Dear colleague,

Your chromium experiment has a definite prediction for the current after a potential step. It follows below by two separate routes, with Cr$^{3+}$ reduced to dissolved Cr$^{2+}$ at a planar titanium nitride film. The film and solution are a model system: the film supplies electrons to this one reaction, and the current $i$ means the current of this reaction.

\section*{Premises and notation}

Let O be Cr$^{3+}$ and R be Cr$^{2+}$. Cathodic current is positive, and $x$ is the distance into the solution from an electrode of area $A$. At $t=0$ the solution holds O at the uniform concentration $C^*$ and no R. The potential then steps to a constant $E$. Transport is planar, semi-infinite diffusion with constant coefficients $D_{\mathrm O}$ and $D_{\mathrm R}$. With $J=i/(FA)$, the Butler--Volmer condition is
\begin{equation}
J=k_f C_{\mathrm O}(0,t)-k_b C_{\mathrm R}(0,t),
\end{equation}
\begin{equation}
k_f=k^0e^{-\alpha F(E-E^{0\prime})/RT},\qquad
k_b=k^0e^{(1-\alpha)F(E-E^{0\prime})/RT}.
\end{equation}
Here $F$ is the Faraday constant, $R$ in $RT$ is the gas constant, $E^{0\prime}$ is the formal potential, and $0<\alpha<1$. Define
\begin{equation}
a=\frac{k_f}{\sqrt{D_{\mathrm O}}},\quad
b=\frac{k_b}{\sqrt{D_{\mathrm R}}},\quad
H=a+b,\quad \lambda=H\sqrt t,
\end{equation}
\begin{equation}
\theta=\frac{k_b}{k_f}=e^{F(E-E^{0\prime})/RT},\qquad
\xi=\sqrt{\frac{D_{\mathrm O}}{D_{\mathrm R}}}.
\end{equation}
Since $b/a=\xi\theta$, we have $H/a=1+\xi\theta$.

A wave is built by repeating the step from the same initial state to different $E$ and reading $i$ at one fixed time $t$. Let $i_d$ be the current when the surface concentration of O is held at zero, and let $E_{1/2}$ be the potential at which $i=i_d/2$.

For the irreversible limit, set
\begin{equation}
\Lambda=k^0\sqrt{\frac{t}{D_{\mathrm O}}},\qquad
X=k_f\sqrt{\frac{t}{D_{\mathrm O}}}=\Lambda\theta^{-\alpha}.
\end{equation}
Then $\theta=(\Lambda/X)^{1/\alpha}$ and $\lambda=X(1+\xi\theta)$. Fully irreversible means $\Lambda\to0$ at fixed $X$. In that limit $\theta\to0$ and $\lambda\to X$.

\section*{Route 1: Laplace transform in time}

Write $\hat f(p)=\int_0^\infty e^{-pt}f(t)\,dt$. The diffusion equation for O becomes
\begin{equation}
p\hat C_{\mathrm O}-C^*=D_{\mathrm O}\frac{d^2\hat C_{\mathrm O}}{dx^2}.
\end{equation}
Its bounded solution is $C^*/p$ plus a multiple of $e^{-x\sqrt{p/D_{\mathrm O}}}$. The flux condition $J=D_{\mathrm O}\,\partial C_{\mathrm O}/\partial x$ at $x=0$ fixes the multiple. The same steps for R, with $J=-D_{\mathrm R}\,\partial C_{\mathrm R}/\partial x$ at $x=0$, give the second of
\begin{equation}
\hat C_{\mathrm O}(0)=\frac{C^*}{p}-\frac{\hat J}{\sqrt{D_{\mathrm O}p}},\qquad
\hat C_{\mathrm R}(0)=\frac{\hat J}{\sqrt{D_{\mathrm R}p}}.
\end{equation}
Inserting both in the Butler--Volmer condition gives $\hat J=k_fC^*/p-H\hat J/\sqrt p$, so
\begin{equation}
\hat J=\frac{k_fC^*}{\sqrt p\,(\sqrt p+H)}.
\end{equation}

To invert this, consider $\varphi(t)=e^{H^2t}\,\mathrm{erfc}(H\sqrt t)$. It has $\varphi(0)=1$, and differentiation gives
\begin{equation}
\frac{d\varphi}{dt}=H^2\varphi-\frac{H}{\sqrt{\pi t}}.
\end{equation}
The transform of $1/\sqrt{\pi t}$ is $1/\sqrt p$. For $p>H^2$ we therefore obtain
\begin{equation}
\hat\varphi=\frac{1-H/\sqrt p}{p-H^2}=\frac{1}{\sqrt p\,(\sqrt p+H)}.
\end{equation}
The current is thus
\begin{equation}
i=FAk_fC^*\,e^{H^2t}\,\mathrm{erfc}(H\sqrt t).
\end{equation}

Setting $\hat C_{\mathrm O}(0)=0$ instead gives $\hat J=C^*\sqrt{D_{\mathrm O}/p}$, hence
\begin{equation}
i_d=FAC^*\sqrt{\frac{D_{\mathrm O}}{\pi t}}.
\end{equation}
Dividing, and using $a=H/(1+\xi\theta)$, we find
\begin{equation}
\frac{i}{i_d}=\frac{F_1(\lambda)}{1+\xi\theta},\qquad
F_1(\lambda)=\sqrt\pi\,\lambda\,e^{\lambda^2}\,\mathrm{erfc}\,\lambda .
\end{equation}

In the irreversible limit this becomes $i/i_d=F_1(X)$. Put $s=\lambda+w/(2\lambda)$ in $\mathrm{erfc}\,\lambda=(2/\sqrt\pi)\int_\lambda^\infty e^{-s^2}ds$. Then
\begin{equation}
F_1(\lambda)=\int_0^\infty e^{-w-w^2/(4\lambda^2)}\,dw ,
\end{equation}
which rises steadily from 0 to 1 as $\lambda$ goes from 0 to infinity. There is therefore one root of $F_1(X)=1/2$, namely $X_{1/2}=0.4328$. Taking the logarithm of $X_{1/2}=\Lambda e^{-\alpha F(E_{1/2}-E^{0\prime})/RT}$ gives
\begin{equation}
E_{1/2}=E^{0\prime}+\frac{RT}{\alpha F}
\ln\!\left(2.31\;k^0\sqrt{\frac{t}{D_{\mathrm O}}}\right).
\end{equation}

\section*{Route 2: an auxiliary field in real space}

This route stays in space and time. Scale each species by its own diffusion coefficient:
\begin{equation}
u(y,t)=C_{\mathrm O}(\sqrt{D_{\mathrm O}}\,y,t),\qquad
v(y,t)=C_{\mathrm R}(\sqrt{D_{\mathrm R}}\,y,t).
\end{equation}
Both now obey $\partial_tf=\partial_y^2f$. Conservation at the surface reads $\sqrt{D_{\mathrm O}}\,u_y+\sqrt{D_{\mathrm R}}\,v_y=0$ at $y=0$. The sum $\sqrt{D_{\mathrm O}}\,u+\sqrt{D_{\mathrm R}}\,v$ therefore has zero slope at the surface and starts uniform. By uniqueness of the bounded solution it keeps its initial value, so
\begin{equation}
v=\xi\,(C^*-u).
\end{equation}
The Butler--Volmer condition, $\sqrt{D_{\mathrm O}}\,u_y=k_fu-k_bv$, then contains one unknown:
\begin{equation}
u_y=Hu-bC^*\qquad(y=0).
\end{equation}

Define the field $g=u_y-Hu+bC^*$ for all $y$. It is a linear combination of solutions with constant coefficients, so it obeys the same diffusion equation. It vanishes at $y=0$, and its initial value is $-HC^*+bC^*=-aC^*$. Its bounded solution is
\begin{equation}
g=-aC^*\,\mathrm{erf}\!\left(\frac{y}{2\sqrt t}\right).
\end{equation}
Differentiate the definition of $g$ with respect to $y$ and write $q=u_y$:
\begin{equation}
q_y-Hq=-\frac{aC^*}{\sqrt{\pi t}}\,e^{-y^2/(4t)}.
\end{equation}
Multiplication by $e^{-Hy}$ makes the left side the derivative of $qe^{-Hy}$. Integrating from $0$ to infinity with $q$ bounded gives
\begin{equation}
q(0,t)=\frac{aC^*}{\sqrt{\pi t}}\int_0^\infty e^{-Hy-y^2/(4t)}\,dy .
\end{equation}
Completing the square turns this into $q(0,t)=aC^*e^{H^2t}\,\mathrm{erfc}(H\sqrt t)$. Because $i=FA\sqrt{D_{\mathrm O}}\,q(0,t)$ and $a\sqrt{D_{\mathrm O}}=k_f$,
\begin{equation}
i=FAk_fC^*\,e^{H^2t}\,\mathrm{erfc}(H\sqrt t).
\end{equation}

For the limiting current, $u(0,t)=0$ gives $u=C^*\,\mathrm{erf}(y/2\sqrt t)$, whose surface slope is $C^*/\sqrt{\pi t}$. Dividing the integral for $q(0,t)$ by this slope and substituting $w=Hy$ yields
\begin{equation}
\frac{i}{i_d}=\frac{1}{1+\xi\theta}\int_0^\infty e^{-w-w^2/(4\lambda^2)}\,dw
=\frac{\sqrt\pi\,\lambda\,e^{\lambda^2}\,\mathrm{erfc}\,\lambda}{1+\xi\theta}.
\end{equation}
In the irreversible limit the prefactor tends to 1 and $\lambda$ to $X$. The integrand grows with $\lambda$ at every $w>0$, so the integral equals $1/2$ at a single value, $X_{1/2}=0.4328$. The rate constant at half current is therefore $k_f=X_{1/2}\sqrt{D_{\mathrm O}/t}$. Solving the Butler--Volmer expression for the potential gives
\begin{equation}
E_{1/2}=E^{0\prime}-\frac{RT}{\alpha F}\ln\frac{X_{1/2}\sqrt{D_{\mathrm O}/t}}{k^0}
=E^{0\prime}+\frac{RT}{\alpha F}
\ln\!\left(2.31\;k^0\sqrt{\frac{t}{D_{\mathrm O}}}\right).
\end{equation}

\section*{Numbers for the model film}

Take $T=298$~K and a reading time of 0.1~s. The assumed model parameters are $\alpha=0.5$, $k^0=100$~nm/s, $D_{\mathrm O}=500$~$\mu$m$^2$/s and $D_{\mathrm R}=600$~$\mu$m$^2$/s. The irreversible formula puts $E_{1/2}-E^{0\prime}$ at $-0.294$~V. Solving the full quasi-reversible equation for half current, with $k_b$ retained, changes this by less than 1/100~mV. A tenfold longer reading time moves $E_{1/2}$ by $0.0591$~V in the positive direction, because $t$ enters the logarithm as a square root.

Lengthening the reading time tenfold moves the whole wave, as the plot of $i/i_d$ against $E-E^{0\prime}$ shows for $t=0.1$~s and $1$~s, with $T$, $\alpha$, $k^0$, $D_{\mathrm O}$ and $D_{\mathrm R}$ fixed at the values above. Both curves are the full quasi-reversible result. The one for the shorter time crosses half current at the marked $E_{1/2}$ of the irreversible formula, and the other lies to its positive side with nearly the same shape.

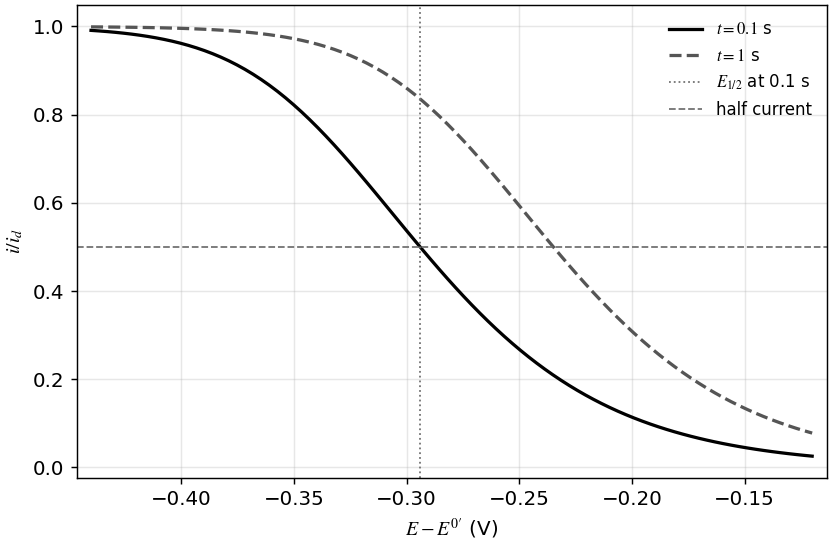

\section*{What each route assumes}

Both routes use the premises stated at the start: planar semi-infinite diffusion, constant diffusion coefficients, first-order Butler--Volmer kinetics, a constant potential after the step, and a solution initially uniform in O and free of R. The half-wave formula adds the limit $\Lambda\to0$.

Route 1 assumes in addition that the concentrations and the current have Laplace transforms, and that a continuous current is fixed by its transform. The constant potential enters where $k_f$ and $k_b$ are taken outside the time integral.

Route 2 assumes bounded concentrations and slopes, and the uniqueness of bounded solutions of the diffusion equation on the half-line. Uniform starting concentrations enter where the weighted sum of $u$ and $v$ is set constant. The constant potential enters where $H$ and $b$ are treated as constants, so that $g$ obeys the diffusion equation.